# The one-sixth power law for charged surface oxygen vacancies: margin comments

The statement annotated here concerns an oxide surface in equilibrium with oxygen gas. Each missing surface oxygen leaves a vacancy of charge $+2e$ and two electrons that move or localise independently:

$$[V]=\left(\frac{K}{4}\right)^{1/3}p^{-1/6},\qquad E_{\rm app}=\frac{\Delta H}{3}.$$

**On the symbols.** The surface has $N_s$ removable oxygen sites, $N$ vacancies and $n$ electrons. Both concentrations are counted per oxygen site, $[V]=N/N_s$ and $[e]=n/N_s$. The pressure $p=p_{\mathrm{O_2}}/p^\circ$ is the oxygen pressure divided by the standard pressure, so $K$ is a pure number. All energies are per particle, and $\beta=1/k_BT$.

**On "the reduction reaction".** One lattice oxygen leaves as half a molecule:

$$\mathrm{O_O}\;\rightleftharpoons\;\tfrac12\mathrm{O_2(g)}+V^{2+}+2e^-.$$

The superscript gives the charge relative to the intact lattice. The gas is taken as ideal, so $\mu_{\mathrm{O_2}}=\mu^\circ(T)+k_BT\ln p$.

**On "dilute".** The premises are that vacancies and electrons do not interact beyond a common mean potential, and that $N\ll N_s$. Let $g(T)$ be the free energy of making one vacancy and placing its two electrons, without the gas term and without the entropy of arrangement. For free electrons, $g$ places them at the band bottom. The free energy of surface plus gas, relative to the intact surface, is then

$$F(N)=N\left(g+\tfrac12\mu_{\mathrm{O_2}}\right)-k_BT\ln\binom{N_s}{N}-k_BT\ln Z_e(n),\qquad n=2N.$$

The factor $Z_e$ counts the electron states.

**On "free or independently localised".** For $n\ll z$ both cases give $\partial\ln Z_e/\partial n=\ln(z/n)$, with $z$ as follows.

- *Localised.* There are $M$ electron sites, each holding at most one electron with two spin states. Then $Z_e=\binom{M}{n}2^n$, and Stirling's formula gives $\partial\ln Z_e/\partial n=\ln[2(M-n)/n]$. For $n\ll M$ this becomes $\ln(z/n)$ with $z=2M$.
- *Free.* Take a parabolic band of mass $m^*$ in a surface layer of area $A$, with $n\ll z$ so that Boltzmann statistics hold. Then $Z_e=z^n/n!$, where
$$z=\frac{2A}{(2\pi)^2}\int_0^\infty 2\pi k\,e^{-\beta\hbar^2k^2/2m^*}\,dk=\frac{A\,m^*k_BT}{\pi\hbar^2}.$$
Stirling's formula again gives $\partial\ln Z_e/\partial n=\ln(z/n)$.

**On "mass action".** Setting $dF/dN=0$ needs the chain rule, because each added vacancy adds two electrons:

$$g+\tfrac12\mu_{\mathrm{O_2}}+k_BT\ln\frac{N}{N_s-N}+2k_BT\ln\frac{n}{z}=0.$$

With $N_s-N\to N_s$ and the ideal-gas expression for $\mu_{\mathrm{O_2}}$, exponentiation gives

$$[V]\,[e]^2\,p^{1/2}=K,\qquad K=\left(\frac{z}{N_s}\right)^2e^{-\beta(g+\mu^\circ/2)}.$$

The stationary point is a minimum. In the dilute limit, with $n=2N$ inserted, the second derivative is $F''=k_BT(1/N+2/N)=3k_BT/N>0$.

**On "local neutrality".** This premise does two jobs. First, it fixes the number of electrons in the layer: $[e]=2[V]$. Second, it places vacancies and electrons at the same mean potential $\varphi$. The vacancy then contributes $+2e\varphi$ and its electrons $-2e\varphi$, so the potential cancels from $g$. If the electrons sat at a different potential $\varphi_e$ from the vacancies' $\varphi_v$, $g$ would gain $2e(\varphi_v-\varphi_e)$. A potential difference that varied with $[V]$ would make $K$ depend on coverage, and the pure power law would not follow.

**On "the factor 4".** Inserting neutrality into mass action gives

$$[V]\,(2[V])^2\,p^{1/2}=4[V]^3p^{1/2}=K,$$

and the positive cube root is the law stated at the top. The number two enters twice: as the exponent of $[e]$, from stoichiometry, and as the ratio $[e]/[V]$, from neutrality. The 4 belongs to the convention that both species are counted per oxygen site. If electrons are counted per electron site instead, with $r=M/N_s$, their fraction is $2[V]/r$. The constant becomes $K'=K/r^2$, and the same coverage reads $[V]=(r^2K'/4)^{1/3}p^{-1/6}$.

**On "one sixth".** The logarithm of the law separates the two sources of the exponent:

$$\frac{\partial\ln[V]}{\partial\ln p}=-\frac12\cdot\frac13.$$

The half comes from the molecule, which takes up two oxygen atoms. The third comes from the three independent particles that each reduction event leaves in the solid. If it leaves $q$ such particles, all in numbers proportional to $N$, the stationarity condition contains $q\,k_BT\ln N$, and the exponent is $-1/(2q)$. Hence the word "independently" matters:

| State of the two electrons | $q$ | Exponent of $p$ |
|---|---|---|
| separate from each other and from the vacancy | 3 | $-1/6$ |
| paired on one site, away from the vacancy | 2 | $-1/4$ |
| both bound to the vacancy | 1 | $-1/2$ |

**On "one third of the reduction enthalpy".** The enthalpy is defined by the van 't Hoff relation $\Delta H=-d\ln K/d\beta$. At fixed $p$,

$$E_{\rm app}=-\frac{\partial\ln[V]}{\partial\beta}=-\frac13\frac{d\ln K}{d\beta}=\frac{\Delta H}{3}.$$

This is the temperature slope of an equilibrium coverage; no rate or barrier has entered. To see what $\Delta H$ contains, define $h_V=d(\beta g)/d\beta$ and use the Gibbs–Helmholtz relation $h_{\mathrm{O_2}}=d(\beta\mu^\circ)/d\beta$. The expression for $K$ then gives, at fixed $N_s$ and $A$,

$$\Delta H=h_V+\tfrac12h_{\mathrm{O_2}}-2\,\frac{d\ln z}{d\beta}.$$

For localised electrons $z=2M$ is constant and the last term vanishes. For the free electrons of the layer $z\propto1/\beta$, so the last term adds $2k_BT$, the mean kinetic energy of two electrons in two dimensions.

**On electrons from another source.** Suppose that fixed ionised donors in the same layer supply $[e]_0$ electrons per oxygen site. Neutrality becomes $[e]=[e]_0+2[V]$. Let $f=2[V]/[e]$ be the share of electrons that the vacancies supply. Differentiating $\ln[V]+2\ln([e]_0+2[V])=\ln K-\frac12\ln p$ gives

$$\frac{\partial\ln[V]}{\partial\ln p}=-\frac{1}{2(1+2f)},\qquad E_{\rm app}=\frac{\Delta H}{1+2f}.$$

For $f=1$ these are the one-sixth law and $\Delta H/3$. As $f\to0$ they tend to $-1/2$ and the full $\Delta H$. Thus $[e]_0\ll2[V]$ is a condition of the one-sixth law.

The coverage with donors bends from the one-sixth law at low oxygen pressure to the steeper inverse-square-root law at high pressure, and it lies below both limiting lines throughout. Plotted is $2[V]/[e]_0$, the ratio of vacancy electrons to donor electrons, against $p/p_0$ at fixed temperature and fixed $[e]_0$, where $p_0$ is the value of $p$ at which the limiting lines cross.

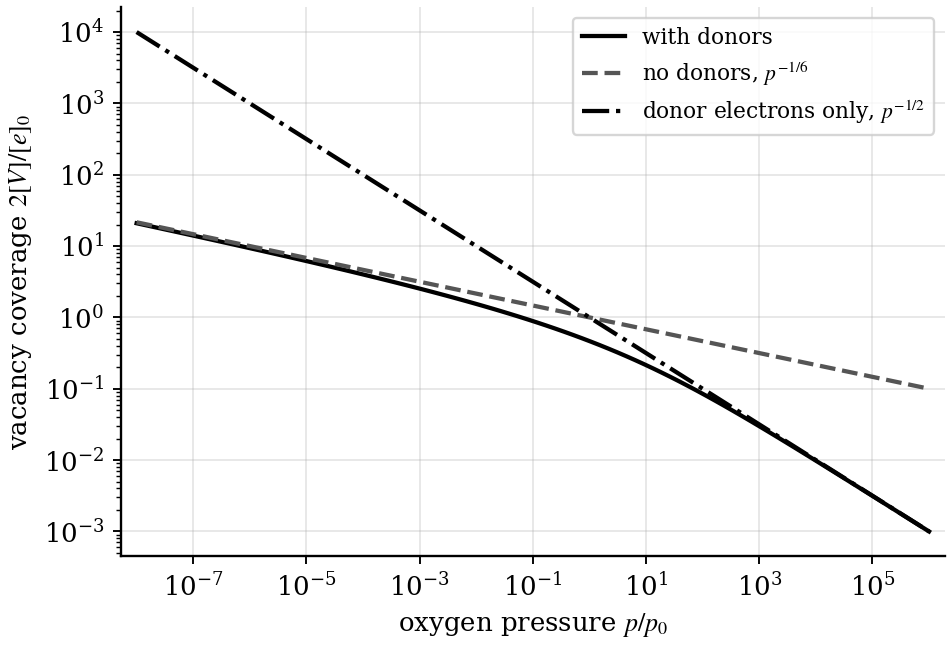

**On the cost of "dilute".** For localised electrons the stationarity condition can be kept without the dilute limits:

$$\frac{[V]}{1-[V]}\left(\frac{2[V]}{1-2[V]/r}\right)^2=K\,p^{-1/2}.$$

For $r=2$ both denominators equal $1-[V]$. Writing $[V]_d$ for the dilute result, one finds $[V]/(1-[V])=[V]_d$, hence

$$[V]=\frac{[V]_d}{1+[V]_d}.$$

The dilute law therefore overestimates the coverage of this model by the relative amount $[V]_d$.

**On a number: an SnO₂ film at 900 K.** The film is modelled by a (110) face with one removable oxygen per rectangular surface cell. The cell has edges $c$ and $\sqrt2\,a$. The compiled room-temperature lattice constants $a=$ 4.73735 Å and $c=$ 3.1864 Å (Hiroi 2015) are used without thermal expansion, which gives a site density $1/(\sqrt2\,ac)$ of 4.68 × 10¹⁴ cm⁻².

The electrons are localised, with an assumed $r=$ 2 electron sites per removable oxygen. The equilibrium constant is $K=K_0e^{-\Delta H/k_BT}$, with an assumed enthalpy $\Delta H=$ 3 eV and an assumed prefactor $K_0=$ 10⁸, both independent of temperature. The oxygen pressure is 10 Pa and the standard pressure 10⁵ Pa.

1. The equilibrium constant is $K=$ 1.59 × 10⁻⁹.
2. The law gives $[V]=(K/4)^{1/3}p^{-1/6}=$ 0.00341, or 1.60 × 10¹² vacancies per cm², with 3.20 × 10¹² electrons per cm².
3. The formula without the dilute limits gives $[V]=$ 0.00340; the dilute law is 0.34 % higher.
4. Lowering the oxygen pressure by a factor of ten multiplies the dilute coverage by 1.47.
5. The apparent energy is $\Delta H/3=$ 1 eV. At fixed pressure the dilute coverage therefore rises at a rate $\Delta H/(3k_BT^2)$ of 1.43 % per kelvin at this temperature.

These coverages belong to the model with its assumed $\Delta H$, $K_0$ and site counts.